SELF-SUPPLIED YIELD OF REACTIVE HALOGEN IONS

Student: A Cl₂⁺ beam strikes silicon and no chlorine gas is supplied. Doubling the beam doubles the chlorine that arrives. Why should the number of silicon atoms removed per ion not rise as well?

Lecturer: Because the beam also doubles the removal of chlorine. The claim to be proved is that the steady yield is cY/(c + νY), with no ion flux in it. These are the premises.

P1. The surface has N₀ sites per unit area, and each site holds at most one chlorine atom. The filled fraction is θ, uniform over the surface. Removing silicon exposes new silicon, so that N₀ stays the same.

P2. Neutral chlorine atoms arrive with flux Γn. One that meets a vacant site sticks with probability s, and one that meets a filled site does not stick.

P3. Ions arrive with flux Γi. Each delivers c chlorine atoms, and each of these atoms stays with probability 1 − θ, where θ is the average coverage before the impact. An atom that does not stay leaves without silicon and without adsorbed chlorine.

P4. An ion removes Yθ silicon atoms on average. Each removed silicon atom takes ν chlorine atoms out of the adsorbed layer, again on average. Y is thus the yield at θ = 1.

P5. No other process changes the coverage or removes silicon. In particular, bare silicon is not sputtered, nothing etches or desorbs spontaneously, and no product returns.

P6. The numbers s, c, ν and Y are positive and depend neither on the fluxes nor on θ. Ion energy, angle of incidence and surface temperature are held fixed.

All fluxes count particles per unit surface area and time.

Student: I object to P3 already. The two atoms of one Cl₂⁺ ion land close together. If one finds a vacant site, the other may be more likely to find one too. Does that not spoil the factor c(1 − θ)?

Lecturer: It changes the scatter and leaves the mean alone. Let κ measure the correlation between the two atoms:

  P(both stay) = (1 − θ)² + κ
  P(one stays) = 2[θ(1 − θ) − κ]

Each atom taken by itself still stays with probability (1 − θ)² + κ + θ(1 − θ) − κ = 1 − θ, as P3 demands. The mean number that stay is

  2[(1 − θ)² + κ] + 2[θ(1 − θ) − κ] = 2(1 − θ).

The correlation κ cancels. For c atoms the same follows from the linearity of the mean, and the balance below needs the mean alone.

Student: Then write the balance.

Lecturer: Count chlorine atoms on a unit area. There are N₀θ of them. Three terms change this number:

  gain from neutrals:  sΓn(1 − θ)
  gain from ions:      cΓi(1 − θ)
  loss with silicon:   νYθΓi

The first term is the flux times the chance 1 − θ of meeting a vacant site times s. The second is P3. The third is P4: Yθ silicon atoms per ion, ν chlorine atoms with each, and Γi ions per area and time. By P5 nothing else enters, so

  N₀ dθ/dt = sΓn(1 − θ) + cΓi(1 − θ) − νYθΓi.     (1)

Define the flux ratio R = Γn/Γi, and the ion dose Φ by dΦ = Γi dt. Dividing (1) by Γi > 0 gives

  N₀ dθ/dΦ = (sR + c)(1 − θ) − νYθ.     (2)

Student: In (2) the ion flux has vanished from the ion terms, but it is still hidden in R.

Lecturer: Yes, and that is the whole distinction between the two cases. First take the steady state, dθ/dΦ = 0:

  (sR + c)(1 − θ) = νYθ
  sR + c = (sR + c + νY)θ
  θ = (sR + c)/(sR + c + νY).     (3)

The denominator is positive by P6, so the division is allowed. Since νY > 0, the result lies between 0 and 1, as a coverage must.

Student: You set the derivative to zero. Who says the surface ever gets there?

Lecturer: Equation (2) does, for constant R. Write θs for the value in (3) and let u = θ − θs. The right side of (2) is linear in θ, has slope −(sR + c + νY) and vanishes at θs. Hence

  N₀ du/dΦ = −(sR + c + νY)u,

and with the initial coverage θ₁ the solution is

  θ(Φ) = θs + (θ₁ − θs) exp[−(sR + c + νY)Φ/N₀].     (4)

The exponent is negative, so the coverage tends to θs from any starting value as the dose grows.

Student: Now the yield. Is it Y or Yθ?

Lecturer: Y belongs to a full layer. The yield at the actual coverage is the mean number of silicon atoms removed per ion, which P4 gives as Yθ. Call it η. With (3),

  η = Y(sR + c)/(sR + c + νY).     (5)

Switch the neutrals off: Γn = 0, so R = 0. Then

  θ₀ = c/(c + νY),     η₀ = cY/(c + νY).     (6)

This is the self-supplied yield. It contains c, ν and Y, and by P6 none of them depends on the ion flux. Therefore η₀ does not depend on it either.

Student: But a stronger beam does etch faster.

Lecturer: It does. The silicon removed per area and time is Γiη₀, which is proportional to Γi. Your opening question was about the amount per ion, and that is the ratio of this rate to Γi.

Student: Suppose the beam flickers. Then there is no steady flux to speak of.

Lecturer: At R = 0, equation (2) has no time and no flux left in it, just the dose. For a flux that varies in time but stays positive, the coverage is still the function (4) of the accumulated dose. The flickering changes when a given dose is reached, and leaves the coverage at that dose unchanged.

Student: Let me check the chlorine accounts. Each ion brings c atoms. Where do they go?

Lecturer: In the steady state c(1 − θ₀) of them stay for a while and cθ₀ leave at once. Those that stay must be matched by those that depart with silicon:

  νη₀ = c(1 − θ₀).     (7)

You can confirm it from (6): 1 − θ₀ = νY/(c + νY), and c times this is ν times η₀. Since θ₀ > 0, equation (7) yields the bound

  η₀ < c/ν.

An ion cannot, on average, remove more silicon than the chlorine it carries can accompany.

Student: So could I raise Y by choosing a more energetic beam, and get a proportionate gain?

Lecturer: Less than proportionate. Treat c and ν as fixed while Y changes, and take the reciprocal of (6):

  1/η₀ = 1/Y + ν/c.     (8)

The two terms add like resistances in series: one for removal, one for supply. Raising Y shrinks the first term and leaves the second. As Y grows without limit, η₀ tends to c/ν. For a small change, differentiate (6):

  dη₀/dY = [c(c + νY) − cYν]/(c + νY)² = c²/(c + νY)²

  (Y/η₀) dη₀/dY = c/(c + νY) = θ₀.     (9)

A small fractional increase of Y thus increases the yield by θ₀ times that fraction. The coverage itself tells you how much of the improvement you keep.

Student: That seems backwards. With a low coverage there is plenty of bare silicon to attack.

Lecturer: P5 says that bare silicon is not removed. A low coverage means that chlorine is taken away readily compared with its supply. A larger Y then lowers the coverage further, and the product Yθ₀ gains little.

Student: What if some neutral chlorine does reach the surface? Is the yield still independent of the ion flux?

Lecturer: Not at fixed neutral flux. Put R = Γn/Γi into (5) and multiply numerator and denominator by Γi:

  η = Y(sΓn + cΓi)/[sΓn + (c + νY)Γi].     (10)

Now differentiate with respect to Γi. The quotient rule gives the numerator

  Y{c[sΓn + (c + νY)Γi] − (c + νY)(sΓn + cΓi)}.

The two terms with Γi cancel. What remains is Y[csΓn − (c + νY)sΓn] = −νY²sΓn, so

  dη/dΓi = −νY²sΓn/[sΓn + (c + νY)Γi]².     (11)

For Γn > 0 the yield falls as the ion flux grows. Equation (10) gives its two ends: η tends to Y as Γi → 0, and to η₀ as Γi → ∞. For Γn = 0 the derivative (11) is zero, in agreement with (6).

Student: Then an experimenter who finds a yield that falls with beam current might have a dirty chamber.

Lecturer: Within these premises a nonzero derivative at fixed Γn requires Γn > 0, by (11). We can also ask how much neutral chlorine raises the yield by a chosen fraction f above η₀. Set η = (1 + f)η₀ and write a = sR:

  (a + c)/(a + c + νY) = (1 + f)c/(c + νY)
  (a + c)(c + νY) = (1 + f)c(a + c + νY)
  a[(c + νY) − (1 + f)c] = fc(c + νY)

  sR = fc(c + νY)/(νY − fc).     (12)

A positive solution needs f < νY/c. This is the same as (1 + f)η₀ < Y, because Y/η₀ = 1 + νY/c by (6).

Student: One more item before numbers. A fresh surface has no chlorine. How much etching do I lose while the layer builds up?

Lecturer: Take R = 0 and θ₁ = 0 in (4), and define the start-up dose Φ₀ = N₀/(c + νY). Then θ(Φ) = θ₀(1 − e^(−Φ/Φ₀)). The silicon removed per unit area up to dose Φ is the integral of Yθ over the dose:

  M(Φ) = η₀ ∫₀^Φ (1 − e^(−x/Φ₀)) dx
       = η₀[Φ − Φ₀(1 − e^(−Φ/Φ₀))].     (13)

Divide M by the number n of silicon atoms per volume and you have the etched depth. The second term in the bracket is the loss you asked about.

Student: Numbers, then. A Cl₂⁺ beam on silicon, no neutrals.

Lecturer: The ion contains two chlorine atoms, and we count both as delivered: c = 2. The ions are singly charged, and the ion current density is J = 0.1 mA/cm², not counting secondary electrons. The exposure lasts 600 s. For the surface I use a model silicon with these assumed parameters:

  yield at full coverage:            Y = 1.6
  chlorine per removed silicon atom: ν = 3
  site density:                      N₀ = 10¹⁵ cm⁻²
  silicon atoms per volume:          n = 5 × 10²² cm⁻³

The coverage and the yield follow from (6):

  θ₀ = c/(c + νY) = 0.294
  η₀ = cY/(c + νY) = 0.471 silicon atoms per ion

The supply bound is c/ν = 0.667, and η₀ lies below it.

Student: No current has been used so far.

Lecturer: That is the result in action. The current enters with the rate. With e the elementary charge,

  Γi = J/e = 6.24 × 10¹⁴ cm⁻² s⁻¹
  v = Γiη₀/n = 0.0587 nm/s

For the start-up,

  Φ₀ = N₀/(c + νY) = 1.47 × 10¹⁴ cm⁻²
  Φ₀/Γi = 0.236 s

This time is less than a hundredth of the exposure. Equation (13) gives an etched depth of 35.2 nm, and the start-up costs 0.0138 nm of it relative to v times the exposure time.

Student: And how clean must the chamber be for the yield to stay within 5 % of η₀?

Lecturer: Put f = 5 % into (12):

  sR = 0.145

With an assumed sticking probability s = 0.5 on vacant sites, the flux ratio is R = 0.289. The neutral flux must therefore stay below

  Γn = RΓi = 1.81 × 10¹⁴ cm⁻² s⁻¹,

because η in (5) increases with R.

Equation (10) is plotted here against the ion flux for c = 2, Y = 1.6, ν = 3 and s = 0.5, with the neutral flux held at zero, at the limit just found and at ten times that limit. Without neutrals the yield is the same at every ion flux, whereas with them it falls from near Y towards η₀ as the ion flux grows. At the marked flux of our beam, the curve for the limit lies 5 % above η₀.

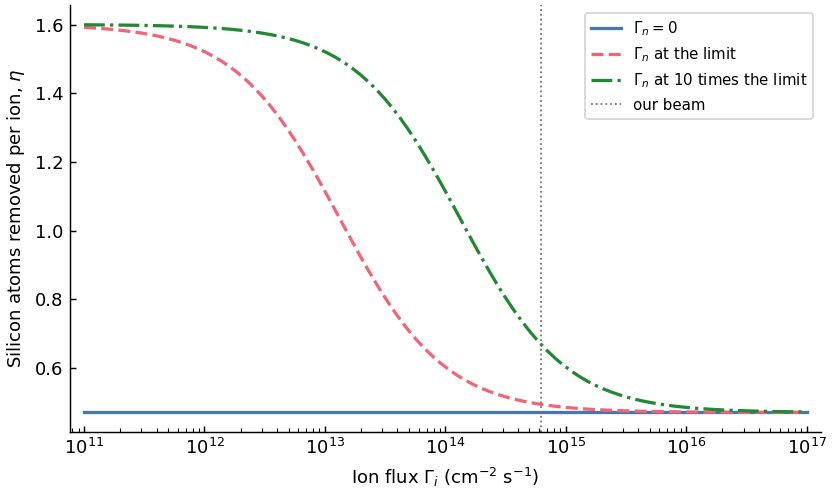

Student: If I double J, which of these numbers change?

Lecturer: Without neutrals, θ₀, η₀ and Φ₀ stay. The flux Γi and the rate v double, and the start-up time halves. The permitted neutral flux doubles too, since (12) fixes the ratio R. These numbers belong to the model silicon. The yield formula itself, η₀ = cY/(c + νY), holds wherever P1 to P6 hold and the neutral flux is zero.